Neutral and charged chemisorption on one surface site: the Wolkenstein isotherm

An acceptor molecule on a semiconductor surface can stay neutral or take up an electron. Its coverage therefore depends on the gas pressure p and on the Fermi level E_F. One site with four states gives this dependence in closed form.

Model and conventions

The system is a model acceptor molecule on a model n-type oxide semiconductor. The premises are:

• The site is empty or holds one molecule, which adsorbs without dissociating.
• The neutral molecule has one electron in its acceptor orbital (a spin doublet). The negative molecule has two electrons there (a singlet). Other charge states are left out.
• The acceptor level is E_a = E(negative) − E(neutral), the energy needed to add the electron. E_a and E_F are read on the same electron-energy scale, at the surface.
• Charging leaves the vibrational partition function of the adsorbed molecule unchanged.
• The gas is ideal, and site, gas and semiconductor are in equilibrium at temperature T.

Upward band bending is counted as positive, V_s > 0. It lifts E_a by qV_s, where q is the elementary charge, while E_F stays level. With Δ₀ for the value of E_F − E_a without bending, the value at the surface is

Δ = E_F − E_a = Δ₀ − qV_s.

Step 1: count the states

An orbital for two spins holds n electrons in 2!/(n!(2 − n)!) ways. This gives 2 ways for n = 1 and 1 way for n = 2. Let λ = exp(μ/kT), where μ is the chemical potential of the gas molecules, and let s be the partition function of the neutral adsorbed molecule for one spin direction. With x = λs, the statistical weights are:

empty site: 1
neutral, spin up: x
neutral, spin down: x
negative, spins paired: x exp(Δ/kT)

The last exponent contains the cost E_a of the added electron and the energy E_F supplied by the semiconductor. The sum of the weights is

Ξ = 1 + 2x + x exp(Δ/kT).

Step 2: bring in the pressure

Let gV be the partition function of one gas molecule in a volume V. Summing (λgV)^N/N! over all molecule numbers N gives Ξ_gas = exp(λgV). From pV = kT ln Ξ_gas follows λ = p/(g kT). The total neutral weight is then

2x = b p, with b = 2s/(g kT).

So b describes neutral adsorption and already contains the two spin directions.

Step 3: read off the coverage

The coverage θ is the probability that the site is occupied. The ratio of occupied to empty weight is

θ/(1 − θ) = b p [1 + ½ exp((E_F − E_a)/kT)].

This is the Wolkenstein isotherm for a neutral doublet and a negative singlet. The ratio of negative to neutral molecules is r = ½ exp(Δ/kT). The two forms are equally probable at Δ = kT ln 2, not at Δ = 0.

Numbers

Take T = 400 K and p = 10 Pa. The assumed model parameters are b = 0.001 Pa⁻¹, Δ₀ = 0.25 eV and V_s = 0.1 V.

1. Level position at the surface: Δ = 0.150 eV.
2. Charge ratio: r = 38.8.
3. Occupied-to-empty ratio: b p (1 + r) = 0.398.
4. Coverage: θ = 0.285, made up of 0.00715 neutral and 0.278 negative.

Without the charged state, the same b and p would give θ = 0.00990. At fixed V_s, half coverage is reached at p = 1/[b(1 + r)] = 25.1 Pa.

Inserting Δ₀ in place of Δ would give θ = 0.876. This overestimates the coverage, because upward bending raises the acceptor level relative to E_F.

The isotherm with the surface value Δ is compared here with the one that uses Δ₀ in its place and with the one for the neutral form alone, all at T = 400 K, b = 0.001 Pa⁻¹, Δ₀ = 0.25 eV and V_s = 0.1 V. The three curves have the same shape and are shifted along the logarithmic pressure axis. They reach half coverage at 25.1 Pa with Δ, at 1.41 Pa with Δ₀, and only at 1000 Pa without the charged state.

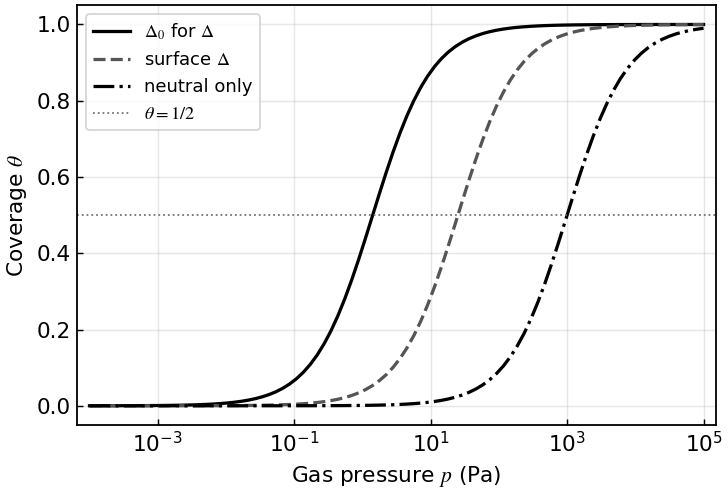

Comparison with the general statement

If the neutral form has g₀ spin states and the negative form has g₋, the same count gives

θ/(1 − θ) = b p [1 + (g₋/g₀) exp((E_F − E_a)/kT)],

where b includes g₀. The four-state site has g₀ = 2 and g₋ = 1, which returns the factor ½.

The spin count must be made for each molecule. For SO2, the atomic numbers 16 and 8 are both even, so the neutral molecule has an even number of electrons and cannot be a doublet. Assume for a model SO2 site on TiO2 that the neutral form is a singlet with an empty acceptor orbital, and that the negative form is a doublet. Then g₋/g₀ = 2, and the factor ½ becomes 2. With the same assumed b, Δ₀ and V_s, the coverage is θ = 0.610 instead of 0.285.

Many sites

Let many independent sites share one mean surface potential. Each has the weights above, so the isotherm holds for the whole surface. If the adsorbed charge changes V_s, the isotherm and the charge balance of the surface must be solved together, and Δ takes the value at the resulting V_s. At fixed T, Δ₀ and V_s, the bracket is constant and the isotherm has the Langmuir form with the coefficient b(1 + r). If V_s changes with pressure, this coefficient changes too.